# One slope per spin: the angular assumption in the SP amplitudes

The rational generator gives each pair function one slope for singlets and one for triplets. This page shows where that choice enters, derives the first correction in each spin case, and evaluates it for the 1s2s pairs of Li⁺.

## Conventions

Atomic units are used. For electrons at $\mathbf r_1,\mathbf r_2$ set

$$\mathbf r=\mathbf r_1-\mathbf r_2,\qquad \mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad x=\cos\angle(\mathbf r,\mathbf R).$$

The operator $p_{12}$ exchanges the spatial coordinates, so it sends $\mathbf r$ to $-\mathbf r$ at fixed $\mathbf R$. The correlation factor $f(r)$ is smooth in $r$ for $r\ge 0$, with $f'(0)=1$. The projector $Q_{12}=(1-O_1)(1-O_2)$ removes occupied orbitals. The generator is

$$u_{ij}=Q_{12}\,f\left[\tfrac12\,\tfrac{1+p_{12}}2+\tfrac14\,\tfrac{1-p_{12}}2\right]|ij\rangle=Q_{12}\,f\left(\tfrac38+\tfrac18p_{12}\right)|ij\rangle ,$$

which corresponds to the amplitudes $c(ij,kl)=\tfrac38\delta_{ik}\delta_{jl}+\tfrac18\delta_{il}\delta_{jk}$.

The reference $\psi_0$ is the symmetric (singlet) or antisymmetric (triplet) spatial pair function of two s orbitals. It is an eigenfunction of $H_0=h_1+h_2$ with $h=-\tfrac12\nabla^2-Z/r_{\rm nuc}$, where $r_{\rm nuc}$ is the distance from the nucleus. The perturbation is $1/r$.

## Where the assumption enters

Take $R>0$ and $r<2R$, so that $\psi_0$ can be expanded about the coalescence point. For a pair of s orbitals $\psi_0$ depends on $r$, $R$ and $x$ alone, and its partial wave $l$ in the direction of $\mathbf r$ starts as $d_l(R)\,r^lP_l(x)$. Exchange multiplies $P_l(x)$ by $(-1)^l$, so singlets contain even $l$ and triplets odd $l$.

The first-order equation is

$$(H_0-E_0)\psi_1=(E_1-1/r)\psi_0,\qquad H_0=-\nabla_r^2-\tfrac14\nabla_R^2+V_{\rm nuc}.$$

Let $k_l\,d_l\,r^{l+1}P_l$ be the leading term of $\psi_1$ in wave $l$ that is not a polynomial in the components of $\mathbf r$. The relative kinetic energy gives

$$-\nabla_r^2\,(r^{l+1}P_l)=\left[-(l+1)(l+2)+l(l+1)\right]r^{l-1}P_l=-2(l+1)\,r^{l-1}P_l .$$

The other parts of $H_0$ do not reach this power:

- $\nabla_R^2$ leaves $l$ and the power of $r$ unchanged, so it gives $r^{l+1}$.
- The nuclear potential couples wave $l'$ to wave $l$ through terms $r^\lambda P_\lambda$ with $\lambda\ge|l-l'|$. The resulting power is at least $|l-l'|+l'+1\ge l+1$.

Matching the $r^{l-1}P_l$ terms therefore gives

$$k_l=\frac1{2(l+1)} .$$

This equals 1/2 for $l=0$ and 1/4 for $l=1$. The assumption is the next step: **the slope of the lowest wave is given to every wave of the same exchange symmetry.** It turns a condition on $l$ into a condition on $p_{12}$.

The projector does not repair this. Each term it subtracts from $f|kl\rangle$ has an occupied orbital in at least one coordinate, with $f$ integrated over that coordinate. Such a term is smooth at $r=0$ for $R>0$.

## The first correction

Keep $k_l$ for each wave. The required change of slope is

$$\Delta_l=\frac1{2(l+1)}-\begin{cases}\tfrac12 & l\ \text{even}\\[2pt] \tfrac14 & l\ \text{odd}\end{cases}$$

It vanishes for $l=0$ and $l=1$. The first nonzero values are $\Delta_2=-\tfrac13$ and $\Delta_3=-\tfrac18$, so the leading corrections to the pair functions are

$$\delta u^{S}=-\tfrac13\,d_2\,r^3P_2(x),\qquad \delta u^{T}=-\tfrac18\,d_3\,r^4P_3(x).$$

The corresponding cusp terms are $\tfrac12d_0\,r$ and $\tfrac14d_1\,r^2P_1(x)$. At a fixed centre with $d_0\neq0$ or $d_1\neq0$, the correction is smaller by two powers of $r$.

The residual shows what the assumption does. With slope $k$, the $r^{l-1}P_l$ term of $\psi_0/r-\nabla_r^2(kr\psi_0)$ has the coefficient $[1-2(l+1)k]\,d_l$. The rational slopes give:

| Wave | Without generator | With rational generator |
|---|---|---|
| $l=0$ | $d_0$ | 0 |
| $l=1$ | $d_1$ | 0 |
| $l=2$ | $d_2$ | $-2d_2$ |
| $l=3$ | $d_3$ | $-d_3$ |

The generator thus overcorrects the higher waves. In the $d$ wave it reverses the leading nonsmooth term and doubles it; in the $f$ wave it reverses the term at equal size.

## The 1s2s pairs of Li⁺

Use the eigenfunctions of the bare nucleus with $Z=3$. Up to normalisation, which cancels below,

$$a(\rho)=e^{-Z\rho},\qquad b(\rho)=(1-\tfrac12Z\rho)\,e^{-Z\rho/2},\qquad \psi_0^{S,T}=a(r_1)b(r_2)\pm b(r_1)a(r_2).$$

Expand both orbitals about $R$ with displacements $\pm\mathbf r/2$, and use $x^2=\tfrac23P_2+\tfrac13$ and $x^3=\tfrac25P_3+\tfrac35P_1$. Define $g_2=g''-g'/R$ and $g_3=g'''-3g''/R+3g'/R^2$ for $g=a,b$. Then

$$d_0=2ab,\qquad d_2=\tfrac16\left[a_2b+ab_2-2a'b'\right],$$

$$d_1=a'b-ab',\qquad d_3=\tfrac1{60}\left[a_3b-ab_3+3(a'b_2-a_2b')\right].$$

Inserting the orbitals, with $y=ZR$, gives the ratios

$$\frac{d_2}{d_0}=Z^2\,\frac{16-8y-y^2}{48\,y\,(2-y)},\qquad \frac{d_3}{d_1}=Z^2\,\frac{22+y}{240\,y}.$$

As a measure of size, take the root mean square over the directions of $\mathbf r$ of the correction, divided by that of the cusp term. Since the directional average of $P_l^2$ is $1/(2l+1)$,

$$\eta_S=\frac{2r^2}{3\sqrt5}\left|\frac{d_2}{d_0}\right|,\qquad \eta_T=\frac{r^2}2\sqrt{\frac37}\,\left|\frac{d_3}{d_1}\right|.$$

At a separation $r=$ 0.10 $a_0$ the leading corrections are:

| Pair centre $R$ / $a_0$ | Singlet $\eta_S$ / % | Triplet $\eta_T$ / % |
|---|---|---|
| 0.25 | 0.563 | 0.372 |
| 0.50 | 0.130 | 0.192 |
| 1.00 | 0.317 | 0.102 |

All six values are below one percent. Doubling $r$ multiplies each leading ratio by four, within the condition $r<2R$.

The triplet ratio falls steadily with $R$, because $(22+y)/y$ does. The singlet ratio does not, for two reasons:

- **Zero of the correction.** The coefficient $d_2$ vanishes at $y=4\sqrt2-4$, or $R=$ 0.552 $a_0$. The middle row lies close to this centre, and there the singlet ratio is below the triplet one.
- **Zero of the cusp term.** At $R=2/Z$ the 2s node makes $d_0=0$, while $d_2$ stays nonzero. The singlet cusp term vanishes on this sphere, so $\eta_S$ diverges as $R$ approaches it. The $r^3P_2$ correction then belongs to the leading nonsmooth order.

For these singlet pairs, the correction is therefore of higher order in $r$ than the cusp term only at centres off the sphere $R=2/Z$. The triplet coefficient $d_1=\tfrac14Zy\,e^{-3y/2}$ has no zero at $R>0$, so its cusp term remains leading at every such centre.

Where inside the sphere $R=2/Z$ is the singlet correction relatively smaller than the triplet one? The plot shows $\eta_S$ and $\eta_T$ against $R$ for Li⁺ at fixed $r=$ 0.10 $a_0$, with the range ending just short of that sphere. The singlet ratio lies below the triplet one only in an interval around the zero of $d_2$, and then climbs steeply towards the sphere, while the triplet ratio falls smoothly.

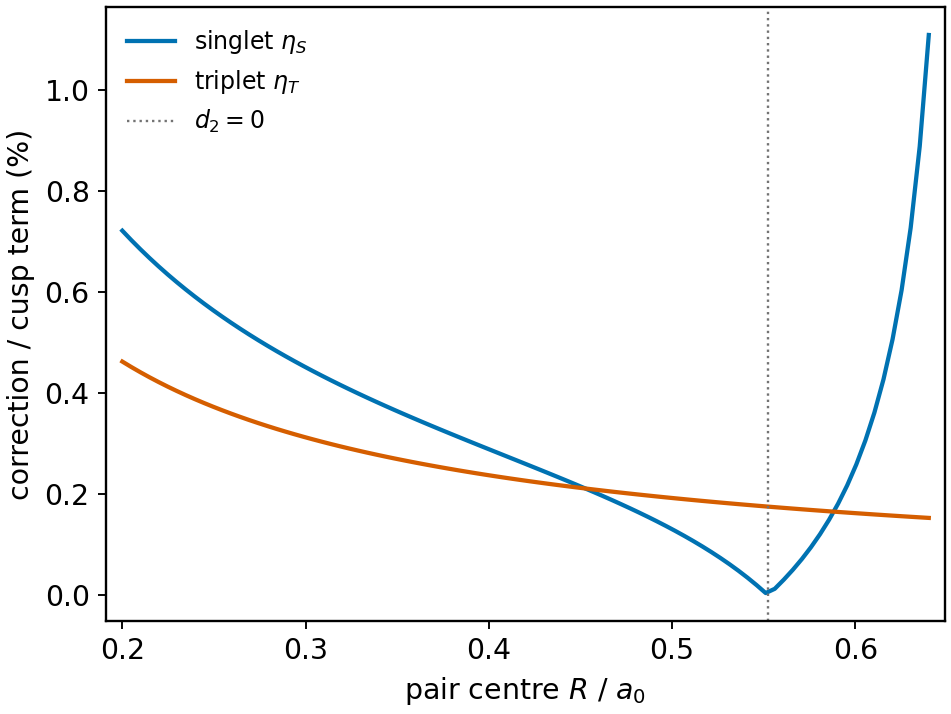

